Isokinetic ensemble: which temperature does a Gaussian thermostat set?

Result. Take N atoms in a periodic cell, with zero total momentum and with the kinetic energy held at K₀ by Gauss's thermostat. The flow has an invariant density whose configurational part is the canonical one, exp(−U/kT), with

   kT = 2·K₀/(3N − 4).

Three momentum components are removed by the total momentum and one more by the fixed kinetic energy. The derivation below shows why the count enters the temperature in this way.

1. Premises and conventions

Atom i has mass mᵢ, position rᵢ and momentum pᵢ. M is the total mass, P = Σ pᵢ the total momentum, and k Boltzmann's constant. Positions are unfolded, so they do not jump when an atom crosses a cell face. We assume the following.

(a) The forces are Fᵢ = −∂U/∂rᵢ, where U depends on the nuclear positions alone. In an ab initio cell, U is the ground-state energy of the electrons and nuclei at fixed nuclear positions.

(b) U does not change when all atoms are shifted together, or when one atom is shifted by a cell vector. Configurations that differ by a cell vector for one atom count as the same.

(c) U is smooth where the atoms can go, exp(−U/kT) is integrable over the cell, and boundary terms vanish in the integrations by parts.

(d) P = 0 at the start, K₀ > 0 and N ≥ 2.

(e) For statements about time averages, the motion is ergodic with respect to the invariant density found below.

The equations of motion are

   drᵢ/dt = pᵢ/mᵢ,   dpᵢ/dt = Fᵢ − α pᵢ.   (1)

The multiplier α is chosen so that K = ½ Σ |pᵢ|²/mᵢ stays constant. Setting dK/dt = Σ pᵢ·(Fᵢ − αpᵢ)/mᵢ to zero gives

   α = Σ (Fᵢ·pᵢ/mᵢ) / (2·K).   (2)

Thus α is a function of positions and momenta. It has the dimension of an inverse time and can take either sign.

2. Mass-weighted variables

Unequal masses are absorbed by a change of scale. For each of the 3N Cartesian components, labelled a, define

   xₐ = √mₐ rₐ,   yₐ = pₐ/√mₐ,   fₐ = Fₐ/√mₐ = −∂U/∂xₐ.

Then K = ½|y|², and (1) and (2) become

   dx/dt = y,   dy/dt = f − αy,   α = f·y/|y|².   (3)

This form shows why the thermostat carries Gauss's name. His principle of least constraint selects, among all accelerations A that respect the constraint, the one with the smallest |A − f|². Here the constraint is y·A = 0. Both A and f − αy are perpendicular to y, so

   |A − f|² = |A − (f − αy)|² + α²|y|².

The second term does not depend on A. The minimum is therefore at A = f − αy, which is (3).

3. Removing the centre of mass

For each axis c, let E_c be the vector with entry √(mᵢ/M) for component c of atom i, and zero for the other two components. The three vectors E_c have unit length, because Σ mᵢ/M = 1, and they are mutually perpendicular. Projection on them gives

   y·E_c = P_c/√M,   f·E_c = Σᵢ Fᵢ_c/√M = 0.

The last sum vanishes because, by premise (b), U does not change in a common shift. Adding the momentum equations (1) over all atoms then gives

   dP/dt = −αP.   (4)

For a general P this is not a conservation law: a nonzero P changes whenever α ≠ 0. The value P = 0, however, is preserved, and by premise (d) it is the value we start from.

Complete the three E_c to an orthonormal basis with n further vectors e₁ … eₙ, where

   n = 3N − 3.

Define the internal variables q_k = x·e_k, u_k = y·e_k and g_k = f·e_k. A displacement along E_c is a common shift of all atoms, so U depends on q alone and g = −∂U/∂q. With P = 0 we also have |y|² = |u|² and f·y = g·u. The internal motion is therefore closed:

   dq/dt = u,   du/dt = g − αu,   α = g·u/|u|²,   K = ½|u|².   (5)

From here on, phase space means the 2n-dimensional space of (q, u).

4. Compressibility of the flow

The compressibility κ is the divergence of the phase-space velocity. It is the rate at which the logarithm of a small comoving phase volume grows. In (5), dq/dt = u does not depend on q, and g does not depend on u. What remains is

   κ = Σ_k ∂(−αu_k)/∂u_k = −nα − Σ_k u_k ∂α/∂u_k.   (6)

The second term is present because α itself depends on the momenta. Differentiating α = g·u/|u|² gives

   ∂α/∂u_k = g_k/|u|² − 2(g·u)u_k/|u|⁴.

Multiply by u_k and sum:

   Σ_k u_k ∂α/∂u_k = α − 2α = −α.

Insert this in (6):

   κ = −(n − 1)α.   (7)

A friction coefficient independent of u would have given −nα. The dependence of α on u gives back one α.

The same calculation in all 3N momentum components, before the centre of mass is removed, gives −(3N − 1)α. The two counts agree. By (4), each of the three components of P contributes a contraction rate −α at P = 0. Taking these three contributions out leaves −(3N − 1)α + 3α = −(3N − 4)α, which is (7) with n = 3N − 3.

5. The invariant density

A density ρ(q, u, t) carried by the flow obeys the continuity equation

   ∂ρ/∂t = −∇·(ρv),   v = (dq/dt, du/dt).   (8)

It is invariant if ∇·(ρv) = 0. For a positive function w of q and u without explicit time dependence, the product rule gives

   ∇·(wv) = w (κ + d ln w/dt),   (9)

where d/dt is taken along the flow. We therefore need a w whose logarithm changes at the rate −κ.

The potential energy supplies it. From (5),

   dU/dt = −g·u = −2αK.   (10)

Solving for α and inserting the result in (7) gives

   κ = [(n − 1)/(2·K)] dU/dt.   (11)

Since K is constant along the flow, the right-hand side is the time derivative of (n − 1)U/(2·K). Choose

   w = exp[−(n − 1)U/(2·K)].

Then d ln w/dt = −κ, and (9) gives ∇·(wv) = 0.

Multiplying w by any function of K leaves it invariant, since dK/dt = 0. Taking δ(K − K₀) as this function selects the surface on which the trajectory lives:

   ρ ∝ δ(K − K₀) exp(−βU),   β = (n − 1)/(2·K₀).   (12)

On this surface K may be replaced by K₀ in the exponent, as has been done here.

The value of β is not adjustable. For a trial factor exp(−bU) in place of exp(−βU), the bracket in (9) becomes (β − b) dU/dt on the surface. Where dU/dt ≠ 0, it vanishes for b = β and for no other b.

6. From phase space to configurations

Integrate (12) over the momenta. The integral of δ(½|u|² − K₀) over all u depends on n and K₀ but not on q. The configurational density is therefore

   ρ(q) ∝ exp(−βU(q)).   (13)

This is a canonical distribution with kT = 1/β. With n = 3N − 3,

   kT = 2·K₀/(n − 1) = 2·K₀/(3N − 4).   (14)

It remains to connect q with the usual integral over all atomic positions. The n coordinates q are linear, one-to-one functions of the N − 1 relative vectors rᵢ − r_N, so the Jacobian is constant. In the canonical average of a quantity that does not change in a common shift, the integral over the remaining vector r_N gives the cell volume in both numerator and denominator, and it cancels. Isokinetic and canonical averages of such quantities are therefore equal at the temperature (14). This covers the potential energy, pair distances and bond angles.

By premise (e), the time average along almost every trajectory equals the average over (12). For functions of the relative positions, it therefore equals the canonical average.

The momenta are not canonical. Their density is uniform in direction on the sphere |u|² = 2·K₀, and K does not fluctuate.

7. A second route to the count

The factor n − 1 also follows from a force balance, without the compressibility. Suppose we know that the stationary density is a configurational density multiplied by a uniform distribution of u on the sphere. Symmetry between the n directions, and under reversal of each of them, gives

   ⟨u_k u_l⟩ = (2·K₀/n) δ_kl.   (15)

Let G(q) be a smooth vector field that takes the same value at equivalent configurations. In a stationary state the average of d(u·G)/dt vanishes. Carrying out the derivative with (5) gives

   ⟨Σ_kl u_k u_l ∂G_l/∂q_k⟩ + ⟨g·G⟩ − ⟨(g·u)(u·G)/|u|²⟩ = 0.

By (15), the first term is (2·K₀/n)⟨∇·G⟩ and the third is −⟨g·G⟩/n. Hence

   (2·K₀/n)⟨∇·G⟩ + (1 − 1/n)⟨g·G⟩ = 0,

   ⟨g·G⟩ = −[2·K₀/(n − 1)] ⟨∇·G⟩.   (16)

For the canonical density exp(−U/kT), integration by parts gives

   ⟨g·G⟩ = −kT ⟨∇·G⟩.   (17)

Comparison of (16) and (17) yields kT = 2·K₀/(n − 1) again. The thermostat removes the part of the force that lies along u. Averaged over directions, this is a fraction 1/n of the force, and the remaining fraction (n − 1)/n turns n into n − 1 in the temperature.

8. Two thermometers

Kinetic reading. By (15), the mean of u_k² is 2·K₀/n. If we read a temperature from equipartition over the n internal components, we find

   T_kin = 2·K₀/(nk) = [(n − 1)/n] T.   (18)

This is lower than the temperature T that governs the configurations. A canonical momentum distribution at T has mean kinetic energy ½nkT, while the isokinetic value is K₀ = ½(n − 1)kT. The two differ by ½kT.

Configurational reading. Put G = g in (17). Since g = −∂U/∂q, this gives kT = ⟨|g|²⟩/⟨∇²U⟩, with the Laplacian taken in q. Neither the force nor the second derivatives of U have a part along the common shifts E_c, so the atomic form is

   kT = ⟨Σᵢ |Fᵢ|²/mᵢ⟩ / ⟨Σᵢ (1/mᵢ) ∇ᵢ²U⟩.   (19)

This reading contains no count of degrees of freedom. Under premises (a) to (e), it returns the T of (14).

9. When the count changes

The number n is the number of independent momentum components before the kinetic energy is fixed. Suppose that a potential fixed in space acts on the atoms, so that the forces no longer sum to zero and U depends on all 3N coordinates. The reduction of section 3 then drops out. Sections 4 to 6 apply with n = 3N, and, if the motion is ergodic on the larger surface, kT = 2·K₀/(3N − 1).

For the periodic cell with P = 0, the initial momenta are prepared in two steps. First subtract mᵢP/M from each pᵢ, which makes the total momentum zero. Then multiply all momenta by √(K₀/K), where K is the kinetic energy after the subtraction. The second step keeps P = 0 and sets the kinetic energy to K₀.

10. Numerical illustration: a gallium arsenide melt

Consider an ab initio cell of liquid gallium arsenide with 32 atoms, half of them gallium and half arsenic. The configurations are to be sampled at T = 1600 K. The total momentum is zero and no external potential acts.

The counts are 3N = 96, n = 3N − 3 = 93 and n − 1 = 3N − 4 = 92. By (14), the kinetic energy to be set is

   K₀ = ½(3N − 4)kT = 6.342 eV.

The atomic masses do not enter this value. At this K₀, the kinetic reading (18) is 1582.8 K, although the configurations are distributed at 1600 K.

Now let the kinetic energy be set with a different count, while the dynamics stay the same. Equation (14) gives the temperature at which the configurations are then sampled:

   K₀ = ½(3N − 4)kT:   6.342 eV, configurations at 1600 K
   K₀ = ½(3N − 3)kT:   6.411 eV, configurations at 1617.4 K
   K₀ = ½(3N)kT:   6.618 eV, configurations at 1669.6 K

To see what the last line does to the sampling, compare two configurations whose potential energies differ by an assumed 1 eV. At the intended temperature, the density of the higher one relative to the lower one is exp(−ΔU/kT) = 7.08 × 10⁻⁴. With the kinetic energy set by 3N, it is 9.58 × 10⁻⁴, larger by a factor of 1.35. Setting K₀ with 3N − 4 removes this bias.

The number of atoms N is varied in the plot, which shows the temperature at which the configurations are sampled when K₀ is set with each of the three counts, for an intended temperature fixed at 1600 K. The counts 3N − 3 and 3N both give too high a temperature, 3N the higher of the two, and the error shrinks as the cell grows.

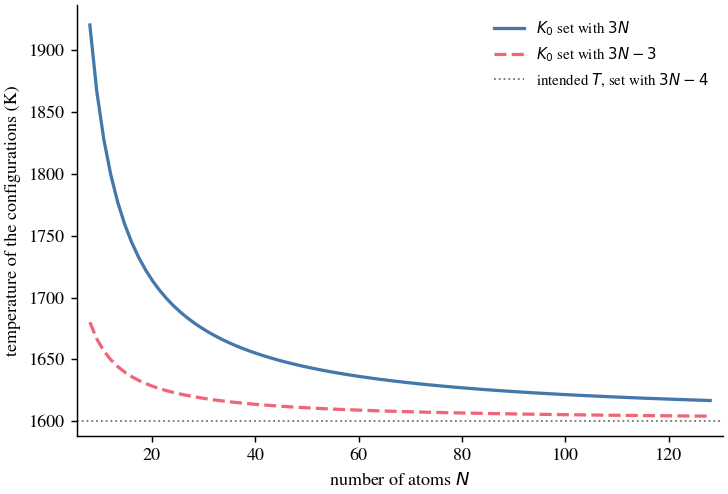

